## Tuning power of a microdisk bank with fixed and with cyclic channel assignment

A bank of $N$ silicon microdisks serves $N$ equally spaced optical channels that together fill one free spectral range $F$, measured in frequency. Fabrication displaces the whole row of resonances by a common offset, uniformly distributed over one free spectral range. Heaters shift resonances to the red. The mean shift per disk is then

$$
\langle s\rangle=\frac{F}{2}\quad\text{(fixed channels)},\qquad
\langle r\rangle=\frac{F}{2N}\quad\text{(cyclic reassignment)}.
$$

Two derivations follow. The first solves for the shifts explicitly and integrates over the offset. The second uses a reflection symmetry and needs no integral.

### Premises and conventions

Let $\nu_0$ be the frequency of channel 0. Positions are measured by $x=\nu_0-\nu$, so that $x$ grows towards the red and a heater adds a nonnegative amount to $x$. The channel spacing is $d=F/N$, and channel $c$ lies at

$$
x=cd,\qquad c=0,1,\dots,N-1 .
$$

Disk $j$, with $j=0,1,\dots,N-1$, has unheated resonances at

$$
x=jd+\Delta+qF,\qquad q\in\mathbb Z .
$$

The offset $\Delta$ is common to all disks, which is the meaning of a rigid offset. The free spectral range $F$ is taken to be the same for all disks and resonance orders and to be unchanged by heating. Any order $q$ may serve a channel.

Two rules are compared:

- **Fixed channels.** Disk $j$ serves channel $j$.
- **Cyclic reassignment.** Disk $j$ serves channel $(j+k)\bmod N$, with one integer $k$ for the whole bank, chosen after $\Delta$ is known so that the heating is least.

The offset is uniform modulo $F$. Since the required shifts depend on $\Delta$ modulo $F$, it may be represented by a value in $(0,F]$ with density $1/F$.

### First derivation: explicit shifts and integration

**Fixed channels.** A shift $s\ge 0$ brings order $q$ of disk $j$ onto channel $j$ if

$$
jd+\Delta+qF+s=jd,\qquad\text{hence}\qquad s=-\Delta-qF .
$$

For $0<\Delta\le F$ the least nonnegative value belongs to $q=-1$ and is $s=F-\Delta$. It does not depend on $j$. Its mean is

$$
\langle s\rangle=\frac1F\int_0^F (F-\Delta)\,d\Delta=\frac F2 .
$$

**A lower bound for every assignment.** Suppose that disk $j$ serves some channel $c$ through order $q$. The required shift is

$$
s=cd-jd-\Delta-qF=(c-j-qN)\,d-\Delta=nd-\Delta,
$$

where $n=c-j-qN$ is an integer. Whatever the assignment, the shift therefore belongs to the set $\{nd-\Delta\}$. The least nonnegative member of this set is

$$
r=n_*d-\Delta,\qquad n_*=\left\lceil \frac{\Delta}{d}\right\rceil,\qquad 0\le r<d .
$$

No disk can be tuned with a smaller shift than $r$.

**The bound is reached by a cyclic assignment.** Let every disk use $n=n_*$. Disk $j$ then serves the channel

$$
c_j=(j+n_*)\bmod N
$$

through the order $q_j=(c_j-j-n_*)/N$, which is an integer. The map $j\mapsto c_j$ is a cyclic permutation, so each channel is served once. All disks reach the lower bound together. The cyclic rule thus gives the least total shift among all one-to-one assignments, including those that are not cyclic.

**Mean over the offset.** The interval $(0,F]$ splits into $N$ cells $((n-1)d,\,nd]$ with $n=1,\dots,N$. In cell $n$ the shift is $r=nd-\Delta$. Therefore

$$
\langle r\rangle=\sum_{n=1}^{N}\frac1F\int_{(n-1)d}^{nd}(nd-\Delta)\,d\Delta
=\frac{N}{F}\,\frac{d^2}{2}=\frac{F}{2N},
$$

where the last step uses $d=F/N$.

**Distribution of the shifts.** The same mapping shows that $s$ is uniform on $[0,F)$ and that $r$ is uniform on $[0,d)$. A uniform variable on an interval of length $L$ has variance $L^2/12$, so the standard deviations are

$$
\sigma_s=\frac{F}{\sqrt{12}},\qquad \sigma_r=\frac{F}{N\sqrt{12}} .
$$

The saving per disk in a single bank is

$$
s-r=(F-\Delta)-(n_*d-\Delta)=(N-n_*)\,d .
$$

It takes the values $0,d,\dots,(N-1)d$, each with probability $1/N$, because the cells have equal length. Its mean is

$$
\frac1N\sum_{m=0}^{N-1}md=\frac{(N-1)d}{2}=\frac F2-\frac{F}{2N},
$$

in agreement with the difference of the two means. The saving is never negative, and it vanishes with probability $1/N$.

### Second derivation: reflection of the offset

**Targets as a lattice.** Follow the resonance of disk $j$ that lies at $jd+\Delta$. Bringing another order $q$ onto channel $c$ requires the same shift as bringing this resonance onto the image point $cd-qF$. The different orders can thus be replaced by images of the channels, repeated with period $F$.

Measured from the nominal position $jd$, the available targets form a lattice

$$
\Lambda_L=\{nL:\ n\in\mathbb Z\}.
$$

For fixed channels the targets are the images of channel $j$, so $L=F$. For cyclic reassignment the images of all channels are available, so $L=d$. The lattice is the same for every disk, and so is the position $\Delta$ relative to it. One common shift therefore brings all disks to their next targets. In the cyclic case these targets are $N$ consecutive points of spacing $d$, which contain one image of each channel. The resulting assignment is one-to-one and cyclic.

**Red and blue distances.** Let $a(\Delta)$ be the distance from $\Delta$ to the nearest lattice point on the red side, and $b(\Delta)$ the distance to the nearest lattice point on the blue side. If $\Delta$ coincides with a lattice point, set $a=b=0$. The required heater shift is $a$. Away from the lattice, $\Delta$ lies in a gap of length $L$, and

$$
a(\Delta)+b(\Delta)=L .
$$

**Symmetry.** The lattice is mapped onto itself by $x\mapsto -x$. This reflection exchanges the red and the blue side, so

$$
a(-\Delta)=b(\Delta).
$$

If $\Delta$ is uniform modulo $F$, then $-\Delta$ is uniform modulo $F$ as well. Because $F$ is an integer multiple of $L$ in both cases, $a(\Delta)$ and $a(-\Delta)$ have the same distribution. Hence

$$
\langle a\rangle=\langle a(-\Delta)\rangle=\langle b\rangle .
$$

A uniform offset falls on a lattice point with probability zero. Averaging $a+b=L$ gives $2\langle a\rangle=L$, that is,

$$
\langle a\rangle=\frac L2 .
$$

With $L=F$ this is $F/2$ for fixed channels. With $L=d=F/N$ it is $F/(2N)$ for cyclic reassignment.

### From shift to heater power

Let the heater power of a disk be its shift divided by a tuning efficiency $\eta$, equal for all disks, with no thermal crosstalk. The power of the circuit that reorders the data is not counted. The mean powers of the complete bank are

$$
\langle P_{\text{fixed}}\rangle=\frac{NF}{2\eta},\qquad
\langle P_{\text{cyclic}}\rangle=N\,\frac{F}{2N\eta}=\frac{F}{2\eta}.
$$

At given $F$ and $\eta$, the mean power of the cyclically assigned bank does not depend on the number of channels. It equals the mean power of one disk with a fixed channel. The mean saving is

$$
\langle P_{\text{fixed}}\rangle-\langle P_{\text{cyclic}}\rangle=\frac{(N-1)F}{2\eta}.
$$

### Model bank with 32 channels

Consider a model bank of 32 microdisks with an assumed free spectral range of 3200 GHz and an assumed tuning efficiency of 100 GHz/mW. The channel spacing is 100 GHz. The formulas above give the following values for this model.

| Quantity | Fixed channels | Cyclic reassignment |
|---|---|---|
| Mean shift per disk (GHz) | 1600 | 50 |
| Standard deviation of the shift (GHz) | 924 | 28.9 |
| Mean power per disk (mW) | 16 | 0.500 |
| Mean power of the bank (mW) | 512 | 16 |

The mean saving for the bank is 496 mW. The probability that a bank gains nothing from reassignment is 3.12 %.

A single offset shows how the assignment works. Let $\Delta$ be 1230 GHz. With fixed channels each disk needs $F-\Delta$, which is 1970 GHz. With reassignment, $n_*$ is 13 and each disk needs 70 GHz. Disk 0 moves to channel 13. The last disk, number 31, moves to channel 12 through the order $q=-1$, which lies one free spectral range to the blue of its order $q=0$.

### What each route assumes

**Common premises.** Both routes use equal channel spacing $F/N$, a common and constant free spectral range, access to any resonance order, and a rigid offset. The rigidity makes the least shifts of all disks compatible. To see this, displace disk 0 by $+\varepsilon$ and disk 1 by $-\varepsilon$, with $0<\varepsilon<d$. Their resonances lie at $\varepsilon$ and $d-\varepsilon$, and the next channel to the red is channel 1 for both. The two disks cannot both take it, so their individual least shifts cannot be realised together. The conversion to power adds a linear heater response with equal efficiencies and no crosstalk.

**First route.** The integration uses the uniform density of $\Delta$ modulo $F$. In return it gives the full distributions of the shifts and of the saving. The cyclic mean requires less than the fixed mean: it follows already if $\Delta$ is uniform modulo $d$. The difference matters if the offset is uniform on $(0,d]$ instead of $(0,F]$. The cyclic mean is then still $d/2$, but the fixed mean becomes

$$
\frac1d\int_0^d(F-\Delta)\,d\Delta=F-\frac d2 ,
$$

and the ratio of the means is $2N-1$ instead of $N$.

**Second route.** The reflection argument does not need a uniform density. It needs two properties: $\Delta$ and $-\Delta$ have the same distribution modulo $L$, and $\Delta$ falls on a lattice point with probability zero. If this probability is $p_0$ instead, then $a+b=L$ holds with probability $1-p_0$ and $a+b=0$ otherwise, so the mean shift is $(1-p_0)L/2$.

An example is the triangular density

$$
p(\Delta)=\frac{w-|\Delta|}{w^2},\qquad |\Delta|\le w\le d .
$$

A negative offset $-y$ needs the shift $y$, and a positive offset $y$ needs $L-y$. The mean is

$$
\int_0^w\bigl[y+(L-y)\bigr]\frac{w-y}{w^2}\,dy=\frac L2 ,
$$

whatever the width $w$. Both mean shifts, and hence the mean saving, are the same as for the uniform offset. A narrower symmetric spread does not lower them, because half of the banks lie to the red of their targets and must be heated across almost the whole gap as $w$ tends to zero.

The reflection argument does not determine the variance. For the triangular density the second moment gives

$$
\sigma_a^2=\int_0^w\bigl[y^2+(L-y)^2\bigr]\frac{w-y}{w^2}\,dy-\frac{L^2}{4}
=\frac{L^2}{4}-\frac{Lw}{3}+\frac{w^2}{6}.
$$

With an assumed half-width $w$ of 20 GHz, the standard deviation of the cyclic shift in the model bank is 43.6 GHz, larger than the 28.9 GHz of the uniform offset, while the mean remains 50 GHz.

The reflection argument fixes the mean but not the variance, as the plot of both the mean and the standard deviation of the cyclic shift against the half-width $w$ shows for the model bank, with the channel spacing held at 100 GHz. The mean stays constant, while the standard deviation falls from the value of the mean at $w\to0$ to that of the uniform offset at $w=d$. A narrower symmetric spread of the offset thus gives a wider spread of the heater shifts.

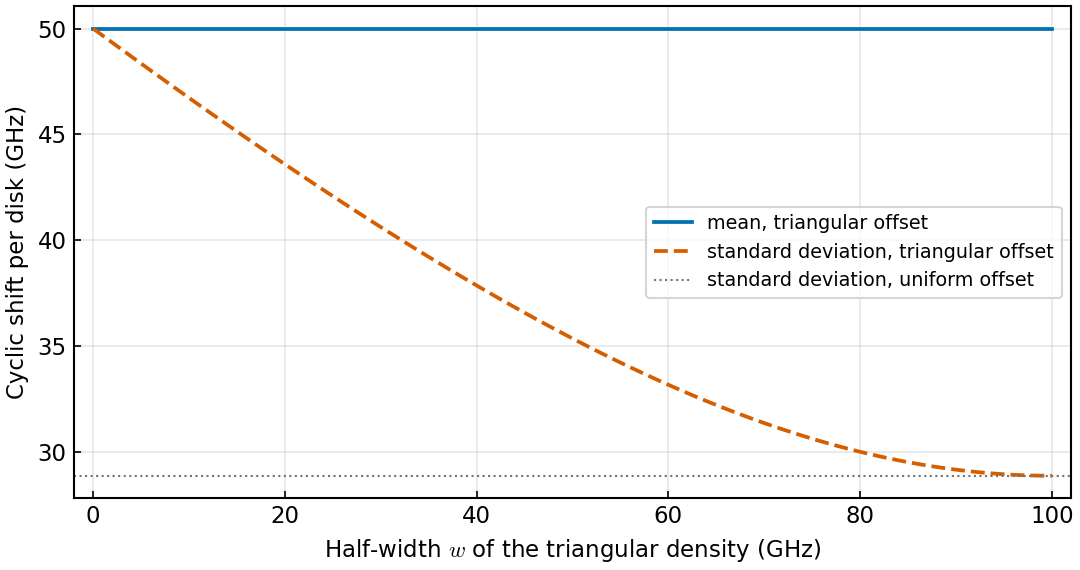

